# How the path of 30 keV P in Si responds to a change

**Question.** A P ion enters Si with 30 keV and loses energy in elastic collisions with the target atoms. One condition is then changed: the energy, the form in which the ion arrives, the target density, the ion species, the target species, or the absence of electronic drag. In which direction does the path length move, and by how much?

Each change below is first reasoned through and then calculated. Both steps use one result: for a repulsive potential $V=C/r^2$, the nuclear stopping cross-section does not depend on energy.

## Premises and conventions

- Collisions are classical, non-relativistic, binary and elastic. Each target atom starts at rest, and impact parameters $p$ are distributed uniformly over area.
- $M_1, Z_1$ belong to the ion and $M_2, Z_2$ to the target atom. $E$ is the laboratory energy, and $E_c=E\,M_2/(M_1+M_2)$ is the energy in the centre-of-mass frame. The angle $\theta$ is measured in that frame.
- $S_n$ is the mean energy loss per target atom, in energy times area. With atomic density $N$, the mean loss per length is $N S_n$.
- $R$ is the path length along the track down to $E=0$, calculated from the mean loss. It is not the depth below the surface.
- Electronic drag is left out until change 6.

## The result behind the predictions

### Scattering angle

Let $\varphi$ be the polar angle of the relative motion and $w=p/r$. Conservation of angular momentum turns conservation of energy into

$$\left(\frac{dw}{d\varphi}\right)^2+k^2w^2=1,\qquad k^2=1+\frac{C}{E_c\,p^2}.$$

The ion arrives from infinity, so $w=0$ at $\varphi=0$, and the solution is $w=\sin(k\varphi)/k$. The ion is back at infinity when $\varphi=\pi/k$. Without a force this angle would be $\pi$, so the deflection is

$$\theta=\pi-\frac{\pi}{k}=\pi\left[1-\frac{p}{\sqrt{p^2+C/E_c}}\right].$$

### Stopping cross-section

An elastic collision transfers

$$T=T_m\sin^2\frac{\theta}{2},\qquad T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E.$$

Write $y=\theta/\pi$. Solving the angle formula for $p^2$ gives

$$p^2=\frac{C}{E_c}\left[\frac{1}{y(2-y)}-1\right].$$

The area element is $\pi\,|d(p^2)|$, and $T_m/E_c=4M_1/(M_1+M_2)$. Hence

$$S_n=4\pi\kappa\,C\,\frac{M_1}{M_1+M_2},\qquad \kappa=\int_0^1\frac{2(1-y)\sin^2(\pi y/2)}{[y(2-y)]^2}\,dy.$$

Integration by parts, followed by partial fractions, gives

$$\kappa=\frac{\pi}{4}\left[2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)\right]-1,\qquad \mathrm{Si}(x)=\int_0^x\frac{\sin t}{t}\,dt.$$

Its value is 0.7952. The energy has dropped out: the largest transfer grows as $E$, while the area that belongs to a given angle shrinks as $1/E$.

The small-angle extrapolation replaces the integrand by its limit $\pi^2/8$ at $y\to0$. It stops at $y=2/\pi$, where the small-angle transfer $T_m(\pi y/2)^2$ reaches $T_m$. This gives $\pi/4$, or 0.7854, in place of $\kappa$.

Since $N S_n$ is constant along the track,

$$R=\frac{E}{N S_n}.$$

### Strength of the potential

$C$ is fixed by matching to Bohr's screened potential

$$V_B=\frac{Z_1Z_2K}{r}\,e^{-r/a},\qquad K=\frac{q^2}{4\pi\varepsilon_0},\qquad a=\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $q$ is the elementary charge and $a_0$ the Bohr radius. The logarithmic slope $d\ln V_B/d\ln r=-1-r/a$ equals $-2$ at $r=a$. Equating the potentials there makes the curves touch and gives

$$C=Z_1Z_2K\,a\,e^{-1}.$$

In reduced form the stopping is

$$s_n=\frac{S_n}{4\pi a_{TF}Z_1Z_2K\,M_1/(M_1+M_2)},\qquad a_{TF}=\left(\frac{9\pi^2}{128}\right)^{1/3}a.$$

The matching gives $s_n=\kappa\,e^{-1}a/a_{TF}$, which is 0.330. The small-angle value $\pi/4$ gives 0.326 instead. Both numbers are the same for every pair of atoms, because $a/a_{TF}$ is a fixed number.

## Reference case

The inputs are $Z_1$ = 15, $M_1$ = 30.974 amu, $Z_2$ = 14 and $M_2$ = 28.085 amu. The atomic density is an assumed parameter of the model target, 5 × 10²² cm⁻³, so all path lengths below belong to that model.

| Quantity | Value |
|---|---|
| Screening length $a$ | 0.0153 nm |
| Strength $C$ | 1.71 eV nm² |
| Stopping cross-section $S_n$ | 8.95 eV nm² |
| Loss per length $N S_n$ | 447 eV/nm |
| Path length $R$ | 67.1 nm |

## Change 1: the energy is doubled

**Reasoning.** $S_n$ contains no energy, so the loss per length stays the same. Twice the energy takes twice the path to spend.

The individual collisions do change. In a head-on collision $T=T_m$, which doubles. In a distant collision $\theta$ is proportional to $1/E$, so $T\approx T_m\theta^2/4$ is also proportional to $1/E$ and halves. Larger transfers at small $p$ offset smaller ones at large $p$.

**Calculation.** At 60 keV the path is 134 nm, up from 67.1 nm. The transfers at the two energies are equal at an impact parameter of 0.00817 nm. Farther out, at $p$ = 0.01 nm, the numbers are:

| Energy | Angle $\theta$ | Transfer $T$ |
|---|---|---|
| 30 keV | 58.6° | 7.16 keV |
| 60 keV | 37.6° | 6.22 keV |

The ion with more energy transfers less in this collision. The integral over all impact parameters is nevertheless unchanged.

Compared with the 30 keV ion, the 60 keV ion transfers more energy in close collisions and less in distant ones. The figure shows this for P in Si by plotting the transfer weighted by area, $2\pi p\,T$, against the impact parameter. The curves cross at 0.00817 nm, and the area under each, taken over all $p$, is the same $S_n$.

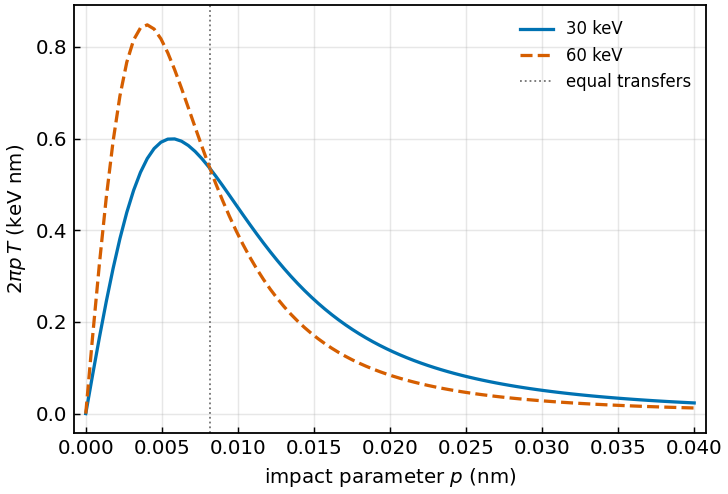

## Change 2: P arrives as a two-atom ion

Let a P₂ ion carry the original 30 keV. The model separates it on entry into two atoms of equal velocity, which then move independently, and neglects the energy of separation.

**Reasoning.** Equal masses at equal velocity share the energy equally. Each atom has half the energy and the same $S_n$, so each path is halved.

**Calculation.** Each atom starts with 15.0 keV and travels 33.5 nm. While both atoms move, the pair loses 895 eV per nm of path, twice the loss of the single ion. The total energy lost is the same.

## Change 3: the target is less dense

Let the atomic density fall to 0.9 of its reference value, with the same atoms.

**Reasoning.** $S_n$ describes one collision partner and does not contain $N$. The ion must pass the same number of atoms per unit area, $N R=E/S_n$. With fewer atoms per volume, the path becomes longer in proportion to $1/N$.

**Calculation.** The path grows by 11.1 percent, to 74.5 nm. The increase in percent is larger than the decrease in density because $N$ stands in the denominator.

## Change 4: As replaces P

The energy stays at 30 keV. The new ion has $Z_1$ = 33 and $M_1$ = 74.922 amu.

**Reasoning.** Both factors in $S_n$ rise, so the path shortens.

- *Charge.* Let $g$ be the ratio of the new ion charge to the old one, here 2.20. The product $Z_1Z_2$ grows by $g$. The screening length shrinks, but by no more than a factor $g^{1/3}$. Thus $C$ grows by a factor between $g^{2/3}$ and $g$.
- *Mass.* The factor $M_1/(M_1+M_2)$ grows by 1.39.

Together they place the increase of $S_n$ between factors of 2.35 and 3.05.

**Calculation.** $C$ grows by a factor of 1.89 and $S_n$ by a factor of 2.62, inside the predicted interval. The path falls to 25.6 nm.

## Change 5: Ge atoms replace Si atoms

The ion is again P at 30 keV. The model target keeps the assumed atomic density, so the species of target atom is what changes. Ge has $Z_2$ = 32 and $M_2$ = 72.63 amu.

**Reasoning.** Two effects now compete. The larger nuclear charge raises $C$, while the larger target mass lowers $M_1/(M_1+M_2)$. A quick estimate treats P and Si as equal in charge and mass, and lets the target mass grow in proportion to its charge. With $h$ the ratio of the target charges,

$$\frac{S_n'}{S_n}\approx h\,\sqrt{\frac{2}{1+h^{2/3}}}\;\frac{2}{1+h}.$$

For $h$ = 2.29 this gives 1.19. The charge wins, so stopping rises moderately and the path shortens.

**Calculation.** $C$ rises by a factor of 1.96, and the mass factor is multiplied by 0.570. Their product raises $S_n$ by a factor of 1.12. The sign agrees with the estimate, and the increase is smaller. The path becomes 60.0 nm.

## Change 6: electronic drag is switched on

Let a drag proportional to velocity act in addition to the collisions. Its ratio $\eta$ to the nuclear loss at 30 keV is an assumed parameter, 0.2. At lower energy $E'$ the ratio is $\eta\sqrt{E'/E}$.

**Reasoning.** An extra loss shortens the path. Averaged uniformly over energy, $\sqrt{E'/E}$ equals $2/3$, which suggests a path ratio of $1/(1+2\eta/3)$, here 0.882. Because $1/(1+x)$ is a convex function, the true ratio lies above this estimate. It also lies below 1.

The drag matters more at high energy, so doubling the energy now lengthens the path by less than a factor of 2.

**Calculation.** With $z=E'/E$,

$$\frac{R_\eta}{R}=\int_0^1\frac{dz}{1+\eta\sqrt z}=\frac{2}{\eta^2}\left[\eta-\ln(1+\eta)\right].$$

The ratio is 0.8839, and the path is 59.3 nm. At 60 keV, $\eta$ is replaced by $\sqrt2\,\eta$. Doubling the energy then multiplies the path by 1.91. The linear law $R\propto E$ thus rests on the premise that nuclear stopping acts alone.

## Summary

Ratios are taken to the reference case.

| Change | $S_n$ ratio | Path ratio | Path in nm |
|---|---|---|---|
| Energy doubled | 1 | 2.00 | 134 |
| P₂ ion, per atom | 1 | 0.500 | 33.5 |
| Lower density | 1 | 1.11 | 74.5 |
| As instead of P | 2.62 | 0.381 | 25.6 |
| Ge atoms instead of Si | 1.12 | 0.895 | 60.0 |
| Drag switched on | 1 | 0.884 | 59.3 |

For a new case without drag, ask three questions in order. Does the change alter the energy per atom? Does it alter the number of atoms per volume? Does it alter $C$ or the mass factor? The answers enter $R=E/(N S_n)$ as separate factors.